\section*{Etch selectivity of a random alloy from neighbour-dependent waiting times}

An alloy $\mathrm{A}_x\mathrm{B}_{1-x}\mathrm{C}$ has two kinds of cation, A and B, on one sublattice and one kind of anion, C, on the other. In the model treated here a wet etchant removes the crystal one unit at a time, and the time for which a unit waits depends on how many of its neighbouring cations are of type A. We derive the etch rate $R(x)$ and from it the selectivity, defined as the ratio of the rates of two compositions in the same bath. For $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ in hydrofluoric acid (HF), A stands for Al, B for Ga and C for As. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Premises}

\begin{enumerate}
\item[P1.] \emph{Random occupation.} Each cation site holds A with probability $x$ and B with probability $1-x$, independently of all other sites. Atoms do not change sites during the etch.

\item[P2.] \emph{Sequential removal.} The crystal beneath a flat starting surface is divided into columns. Each column is a stack of units of height $d$, numbered $i=1,2,\dots$ from the top. Unit 1 is exposed at time zero, and unit $i+1$ is exposed at the moment when unit $i$ is removed. The columns advance without waiting for one another.

\item[P3.] \emph{Controlling neighbours.} Each unit has $z$ neighbouring cation sites, chosen by geometry before etching starts. Its count $n_i$ is the number of A atoms on those sites in the unetched crystal. The type of the unit's own cation has no effect on its removal. There is a finite number $m$ such that two units of one column more than $m$ positions apart have no neighbour in common.

\item[P4.] \emph{Activated waiting.} Once the occupation of the sites is given, the waiting times of different units are independent. An exposed unit with count $n$ is removed with a constant probability per unit time $1/\tau_n$, which follows an Arrhenius law with attempt frequency $\nu$ and barrier $U-nE$.

\item[P5.] \emph{Fixed conditions.} The temperature $T$ and the composition of the bath at the surface are constant during an etch. The parameters $d$, $z$, $\nu$, $U$ and $E$ depend on neither $x$ nor $T$.
\end{enumerate}

Our sign convention is that $E>0$, so each A neighbour lowers the barrier and accelerates removal. We take $U>zE$, so that every barrier is positive. With $k_B$ the Boltzmann constant, P4 reads
\begin{equation}
\tau_n=\frac{1}{\nu}\exp\!\left(\frac{U-nE}{k_BT}\right)=\tau_0\,q^{\,n},
\qquad q=\exp\!\left(-\frac{E}{k_BT}\right).
\label{eq:tau}
\end{equation}
Here $\tau_0=\nu^{-1}\exp(U/k_BT)$ belongs to a unit with no A neighbour, and $0<q<1$. Contributions that add in the barrier multiply in the waiting time: each A neighbour supplies one factor $q$.

\subsection*{Step 1. The distribution of neighbourhoods}

\textbf{Predict.} Follow one column downwards. With what probability does unit $i$ have $n$ neighbours of type A? Does the etchant meet the fast units more often than the slow ones?

\textbf{Answer.} By P1, a specified arrangement with A on $n$ sites and B on the other $z-n$ has probability $x^n(1-x)^{z-n}$. There are $\binom{z}{n}$ such arrangements, and they exclude one another, so
\begin{equation}
P_n=\binom{z}{n}x^n(1-x)^{z-n},\qquad n=0,1,\dots,z.
\label{eq:binom}
\end{equation}
The mean count is $zx$, because each of the $z$ sites contributes $x$ on average. By P2 the order of removal is fixed in advance, and no unit can be skipped. The etchant therefore meets every unit of the column once, whatever its count, and Eq.~\eqref{eq:binom} is also the distribution of the counts that it meets.

\subsection*{Step 2. The mean waiting time}

A waiting time is random for two reasons: the count of the unit is random, and the moment of removal at a given count is random. We average over the second first. By P4 the probability $p(t)$ that a unit survives for a time $t$ after exposure obeys $dp/dt=-p/\tau_n$ with $p(0)=1$. Hence $p=e^{-t/\tau_n}$, the waiting time has the density $-dp/dt=e^{-t/\tau_n}/\tau_n$, and integration by parts gives its first two moments:
\begin{equation}
\int_0^\infty t\,\frac{e^{-t/\tau_n}}{\tau_n}\,dt=\tau_n,
\qquad
\int_0^\infty t^2\,\frac{e^{-t/\tau_n}}{\tau_n}\,dt=2\tau_n^2 .
\label{eq:moments}
\end{equation}

\textbf{Predict.} Now average $\tau_n=\tau_0q^n$ over the counts. Which theorem gives the sum in closed form?

\textbf{Answer.} The factor $q^n$ joins $x^n$, and the binomial theorem applies:
\begin{equation}
\bar\tau=\sum_{n=0}^{z}P_n\tau_n
=\tau_0\sum_{n=0}^{z}\binom{z}{n}(xq)^n(1-x)^{z-n}
=\tau_0\,g(x)^z,
\label{eq:mean}
\end{equation}
where
\begin{equation}
g(x)=1-x+xq=1-(1-q)x .
\label{eq:g}
\end{equation}
The function $g$ is the mean factor supplied by one site, which gives 1 with probability $1-x$ and $q$ with probability $x$. The mean of a product of independent factors is the product of their means, and this accounts for the power $z$.

The same sum with $q^2$ in place of $q$, combined with the second moment in Eq.~\eqref{eq:moments}, gives the mean square waiting time $2\tau_0^2(1-x+xq^2)^z$. Subtracting $\bar\tau^2$ gives the variance $\sigma^2$ of one waiting time, and dividing by $\bar\tau^2$ gives the relative variance
\begin{equation}
v=\frac{\sigma^2}{\bar\tau^2}
=2\left[\frac{1-x+xq^2}{g(x)^2}\right]^z-1 .
\label{eq:var}
\end{equation}

\subsection*{Step 3. From waiting times to an etch rate}

Let $t_i$ be the waiting time of unit $i$. By P2 the time needed for a column to reach the depth $Nd$ is the sum
\begin{equation}
\Theta_N=t_1+t_2+\dots+t_N .
\label{eq:total}
\end{equation}

\textbf{Predict.} Nearby units may share neighbours, so their waiting times may be correlated. Does this change the mean of $\Theta_N$? Does it change the rate of a deep etch?

\textbf{Answer.} It changes neither. Write $\langle\cdots\rangle$ for the average over both occupations and moments of removal. The mean of a sum is the sum of the means, whether or not the terms are independent, so $\langle\Theta_N\rangle=N\bar\tau$ for every $N$.

To find the rate of a single column we also need the scatter. The variance of $\Theta_N$ is the sum of the covariances of all ordered pairs $(t_i,t_j)$. For $|i-j|>m$ the two counts depend on disjoint sets of sites (P3), so by P1 and P4 the two times are independent and their covariance vanishes. For each $i$ there remain at most $2m+1$ values of $j$, including $j=i$. By the Cauchy--Schwarz inequality each of these covariances is at most $\sigma^2$. Therefore
\begin{equation}
\frac{\operatorname{Var}\Theta_N}{(N\bar\tau)^2}\le\frac{(2m+1)\,v}{N},
\label{eq:scatter}
\end{equation}
with equality when $m=0$. By Chebyshev's inequality, the probability that $\Theta_N/N$ differs from $\bar\tau$ by more than a fixed fraction $\delta$ is at most $(2m+1)v/(N\delta^2)$, which tends to zero as $N$ grows. Depth divided by time, $Nd/\Theta_N$, thus converges in probability to
\begin{equation}
R(x)=\frac{d}{\bar\tau}=\frac{d}{\tau_0}\,g(x)^{-z}.
\label{eq:rate}
\end{equation}
This limit is our definition of the etch rate. Since $g(0)=1$, we have $R(0)=d/\tau_0$. By P5 both $d$ and $\tau_0$ are the same at every composition, and so
\begin{equation}
\boxed{\;\frac{R(x)}{R(0)}=\left[1-x+x\exp\!\left(-\frac{E}{k_BT}\right)\right]^{-z}\;}
\label{eq:main}
\end{equation}
At $x=1$ the ratio is $q^{-z}=\exp(zE/k_BT)$, in agreement with Eq.~\eqref{eq:tau} for a crystal in which every unit has $z$ neighbours of type A. As $E\to0$ the ratio tends to 1 at every composition.

\subsection*{Step 4. Two other averages}

\textbf{Predict.} Suppose that we gave every unit the mean count $zx$, or that we averaged the rates $d/\tau_n$ in place of the times. Would either procedure reproduce Eq.~\eqref{eq:main}? If not, would it give more or less?

\textbf{Answer.} Both give more when $0<x<1$. Putting $n=zx$ in Eq.~\eqref{eq:tau} gives the mean-count rate
\begin{equation}
R_{\mathrm{mc}}(x)=R(0)\,q^{-zx}.
\label{eq:mc}
\end{equation}
Averaging the rates calls for the sum of Eq.~\eqref{eq:mean} with $1/q$ in place of $q$:
\begin{equation}
R_{\mathrm{in}}(x)=\sum_{n=0}^{z}P_n\frac{d}{\tau_n}
=R(0)\left(1-x+\frac{x}{q}\right)^{z}.
\label{eq:in}
\end{equation}
This is the initial rate at which the mean depth of a fresh surface grows. At time zero the exposed units have the distribution $P_n$, and in a short interval $dt$ each is removed with probability $dt/\tau_n$, which advances its column by $d$.

The weighted inequality between arithmetic and geometric means states that $a^x\le 1-x+xa$ for $a>0$ and $0\le x\le1$. For $a\ne1$ it is strict unless $x$ is 0 or 1. Applying it with $a=q$ and with $a=1/q$ gives
\begin{equation}
R(x)<R_{\mathrm{mc}}(x)<R_{\mathrm{in}}(x),\qquad 0<x<1 .
\label{eq:order}
\end{equation}
To find the ratio of the outer two rates, expand the product
\begin{equation}
(1-x+xq)\left(1-x+\frac{x}{q}\right)=1+x(1-x)\left(q+\frac1q-2\right)
\end{equation}
and use $q+1/q-2=4\sinh^2(E/2k_BT)$. The result is
\begin{equation}
\frac{R_{\mathrm{in}}(x)}{R(x)}
=\left[1+4x(1-x)\sinh^2\!\left(\frac{E}{2k_BT}\right)\right]^z .
\label{eq:slow}
\end{equation}
A fresh alloy surface thus starts faster than it etches in the long run. The ratio increases with $x(1-x)$ and is largest at $x=1/2$.

\subsection*{Step 5. Where the time is spent}

\textbf{Predict.} The bath is constant and the alloy has the same composition at every depth. What, then, makes the long-run rate lower than the initial rate? Consider which unit you would find exposed if you looked at a column at a randomly chosen time.

\textbf{Answer.} Slow units stay exposed for longer, so they are found more often than their abundance indicates. Among the first $N$ units, those with count $n$ take up a mean total time $NP_n\tau_n$. The variance argument of Step 3 applies to this partial sum as well. The fraction of a long etch spent on count $n$ therefore converges to
\begin{equation}
w_n=\frac{P_n\tau_n}{\bar\tau}
=\binom{z}{n}\frac{(xq)^n(1-x)^{z-n}}{g^z}
=\binom{z}{n}y^n(1-y)^{z-n},
\label{eq:w}
\end{equation}
where
\begin{equation}
y(x)=\frac{xq}{g(x)},\qquad 1-y(x)=\frac{1-x}{g(x)} .
\label{eq:y}
\end{equation}
The distribution is again binomial, with $y$ in place of $x$. Because $g>q$ for $x<1$, we have $y<x$ for $0<x<1$. Averaged over time, the neighbourhood of the exposed unit is poorer in A than the bulk, although no atom has changed its site.

Averaging the rates with these weights gives
\begin{equation}
\sum_{n=0}^{z}w_n\frac{d}{\tau_n}=\frac{d}{\bar\tau}\sum_{n=0}^{z}P_n=\frac{d}{\bar\tau}=R(x).
\end{equation}
Times averaged over units and rates averaged over time thus lead to the same etch rate. The drop from $R_{\mathrm{in}}$ to $R$ is the effect of replacing the weights $P_n$ by $w_n$.

\subsection*{Step 6. The selectivity of two alloys}

Take two compositions $x_1<x_2$, each satisfying P1--P5, in the same bath at the same temperature. Define the selectivity as $S=R(x_2)/R(x_1)$.

\textbf{Predict.} Which of the parameters $d$, $z$, $\nu$, $U$ and $E$ survive in $S$? Can $S$ be made as large as we please by increasing $E$?

\textbf{Answer.} The common factor $R(0)$ cancels, and with it $d$, $\nu$ and $U$. Equation~\eqref{eq:main} gives
\begin{equation}
\boxed{\;S=\left[\frac{1-x_1+x_1\exp(-E/k_BT)}{1-x_2+x_2\exp(-E/k_BT)}\right]^{z}\;}
\label{eq:S}
\end{equation}
Since $g$ decreases with $x$, we have $S>1$: the alloy richer in A etches faster. For the dependence on $E$, differentiate the logarithm with respect to $q$:
\begin{equation}
\frac{\partial\ln S}{\partial q}
=z\left[\frac{x_1}{g(x_1)}-\frac{x_2}{g(x_2)}\right]
=-\frac{z\,(x_2-x_1)}{g(x_1)\,g(x_2)}<0 .
\label{eq:dSdq}
\end{equation}
The terms in $x_1x_2q$ cancel when the fractions are put over a common denominator. The selectivity therefore rises steadily as $q$ falls, that is, as $E/k_BT$ grows. For $x_2<1$ it approaches a finite ceiling as $q\to0$:
\begin{equation}
S<S_\infty=\left(\frac{1-x_1}{1-x_2}\right)^{z}.
\label{eq:ceiling}
\end{equation}
By Eq.~\eqref{eq:binom}, this ceiling is the ratio of the abundances $P_0=(1-x)^z$ in the two alloys. In the same limit $y\to0$ and $w_0\to1$, so the whole etching time is spent on units with no A neighbour, whose waiting time does not depend on $E$.

\textbf{Predict.} For a fixed difference $x_2-x_1$, is the selectivity greater at the A-poor end or at the A-rich end of the composition range?

\textbf{Answer.} It is greater at the A-rich end. From Eqs.~\eqref{eq:g} and \eqref{eq:rate},
\begin{equation}
\frac{\partial\ln R}{\partial x}=\frac{z(1-q)}{g(x)},
\qquad
\frac{\partial^2\ln R}{\partial x^2}=\frac{z(1-q)^2}{g(x)^2}>0 .
\label{eq:slope}
\end{equation}
The quantity $\ln S$ is the integral of the first derivative from $x_1$ to $x_2$. The integrand increases with $x$, so the integral increases when an interval of fixed length is moved towards $x=1$.

Equation~\eqref{eq:S} can also be solved for the composition $x_*$ that gives a target selectivity $S_*>1$ against $x_1$. Taking the $z$th root gives $g(x_*)=g(x_1)S_*^{-1/z}$, and Eq.~\eqref{eq:g} then yields
\begin{equation}
x_*=\frac{1-g(x_1)\,S_*^{-1/z}}{1-q}.
\label{eq:design}
\end{equation}
The condition $x_*\le1$ is equivalent to $S_*\le[g(x_1)/q]^z$.

\subsection*{Step 7. The dependence on temperature}

Put $\beta=1/k_BT$ and define the apparent activation energy as $E_{\mathrm{app}}=-\partial\ln R/\partial\beta$ at fixed $x$.

\textbf{Predict.} The barrier averaged over all units is $U-zxE$. Is this the apparent activation energy?

\textbf{Answer.} For $0<x<1$ it is smaller than $E_{\mathrm{app}}$. Equations~\eqref{eq:tau} and \eqref{eq:rate} give $\ln R=\ln(\nu d)-\beta U-z\ln g$. Since $\partial q/\partial\beta=-Eq$, we have $\partial\ln g/\partial\beta=-Exq/g=-Ey$. With P5 it follows that
\begin{equation}
E_{\mathrm{app}}(x)=U-zE\,y(x).
\label{eq:Eapp}
\end{equation}
The mean count under the weights $w_n$ is $zy$, so $E_{\mathrm{app}}$ is the barrier averaged over time. It exceeds $U-zxE$ because $y<x$. Subtracting the expressions for two alloys gives
\begin{equation}
\frac{\partial\ln S}{\partial\beta}
=E_{\mathrm{app}}(x_1)-E_{\mathrm{app}}(x_2)
=zE\,[y(x_2)-y(x_1)]
=\frac{zEq\,(x_2-x_1)}{g(x_1)\,g(x_2)} .
\label{eq:dSdb}
\end{equation}
This is positive, so under P1--P5 cooling the bath raises the selectivity while it lowers both rates.

\subsection*{Numerical illustration: a model of AlGaAs in HF}

Consider two thick samples of $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ with $x_1=0.3$ and $x_2=0.8$ in HF at $T=300$~K. We assume that P1--P5 hold, with Al as the accelerating neighbour. We assume $z=4$ neighbours per unit, all in the cation layer directly beneath it, so that $m=0$. We further assume a barrier reduction $E=0.06$~eV per Al neighbour, a unit height $d=0.3$~nm and a waiting time $\tau_0=30$~s at this temperature. The results below belong to this model and are not measured properties of the material.

The assumed values give $E/k_BT=2.32$, $q=0.0982$ and $R(0)=0.0100$~nm/s. Equation~\eqref{eq:g} gives $g(x_1)=0.729$ and $g(x_2)=0.279$. By Eq.~\eqref{eq:main} the two alloys etch faster than the Al-free crystal by factors of $3.53$ and $166$, so their rates are $0.0353$~nm/s and $1.66$~nm/s. The selectivity is
\begin{equation}
S=\left[\frac{g(x_1)}{g(x_2)}\right]^{z}=47.0.
\end{equation}
The ceiling of Eq.~\eqref{eq:ceiling} for this pair of compositions is $S_\infty=150$.

\textbf{Predict.} In the Al-rich alloy most units have three or four Al neighbours. Which units take up most of the etching time?

\textbf{Answer.} Equation~\eqref{eq:y} gives $y(x_2)=0.282$, and Eqs.~\eqref{eq:tau}, \eqref{eq:binom} and \eqref{eq:w} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\tau_n$ (s) & share of units $P_n$ (\%) & share of time $w_n$ (\%)\\
\hline
0 & $30.0$ & $0.16$ & $26.58$\\
1 & $2.95$ & $2.56$ & $41.75$\\
2 & $0.289$ & $15.36$ & $24.60$\\
3 & $0.0284$ & $40.96$ & $6.44$\\
4 & $0.00279$ & $40.96$ & $0.63$\\
\hline
\end{tabular}
\end{center}

Units with at most one Al neighbour make up $2.72$\% of this alloy and take up $68.3$\% of the time. The relative variance of one waiting time, from Eq.~\eqref{eq:var}, is $v=102$. A depth of $1500$~nm contains $N=5000$ units, and a column reaches it in a mean time $N\bar\tau=903$~s. By Eq.~\eqref{eq:scatter} with $m=0$, the standard deviation of this time from column to column is $14$\% of the mean.

\textbf{Predict.} Both averages of Step 4 exceed the etch rate of each alloy. Do they both overestimate the selectivity?

\textbf{Answer.} They err in opposite directions here. The mean-count rates of Eq.~\eqref{eq:mc} have the ratio $104$, which is above $S$. The initial rates of Eq.~\eqref{eq:in} have the ratio $24.4$, which is below $S$. The second result follows from Eq.~\eqref{eq:slow}: the product $x(1-x)$ is larger at $x_1$ than at $x_2$, so the Al-poor alloy slows down by the larger factor.

On a logarithmic scale the etch rate $R(x)$ sags below the straight line of $R_{\mathrm{mc}}(x)$, while $R_{\mathrm{in}}(x)$ arches above it. The figure shows all three relative to $R(0)$ for $z=4$, $E=0.06$~eV and $T=300$~K; they agree only at $x=0$ and $x=1$. The rise of each curve from $x_1$ to $x_2$ measures the selectivity that it predicts, and this rise is largest for the mean-count rate and smallest for the initial rate.

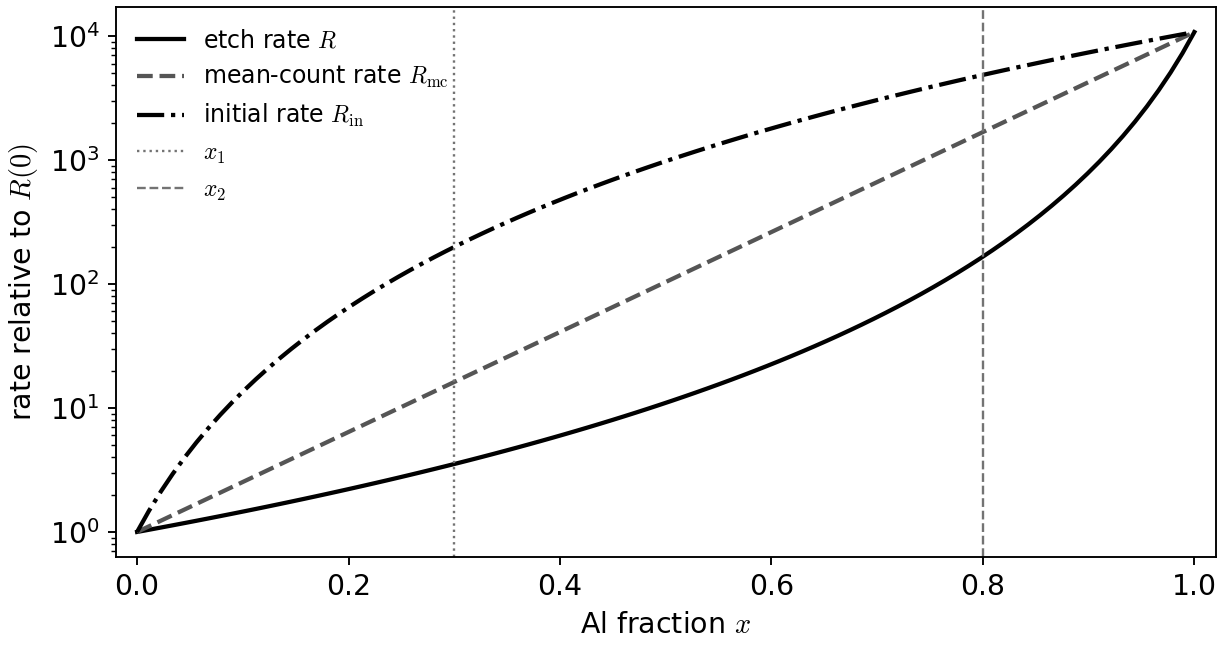

By Eq.~\eqref{eq:dSdb}, the apparent activation energy of the Al-poor alloy exceeds that of the Al-rich alloy by $58.0$~meV. To raise the selectivity of the model from $47.0$ to a target $S_*=100$ at the same temperature and the same $x_1$, Eq.~\eqref{eq:design} requires the Al fraction of the faster alloy to rise from $0.8$ to $x_*=0.853$.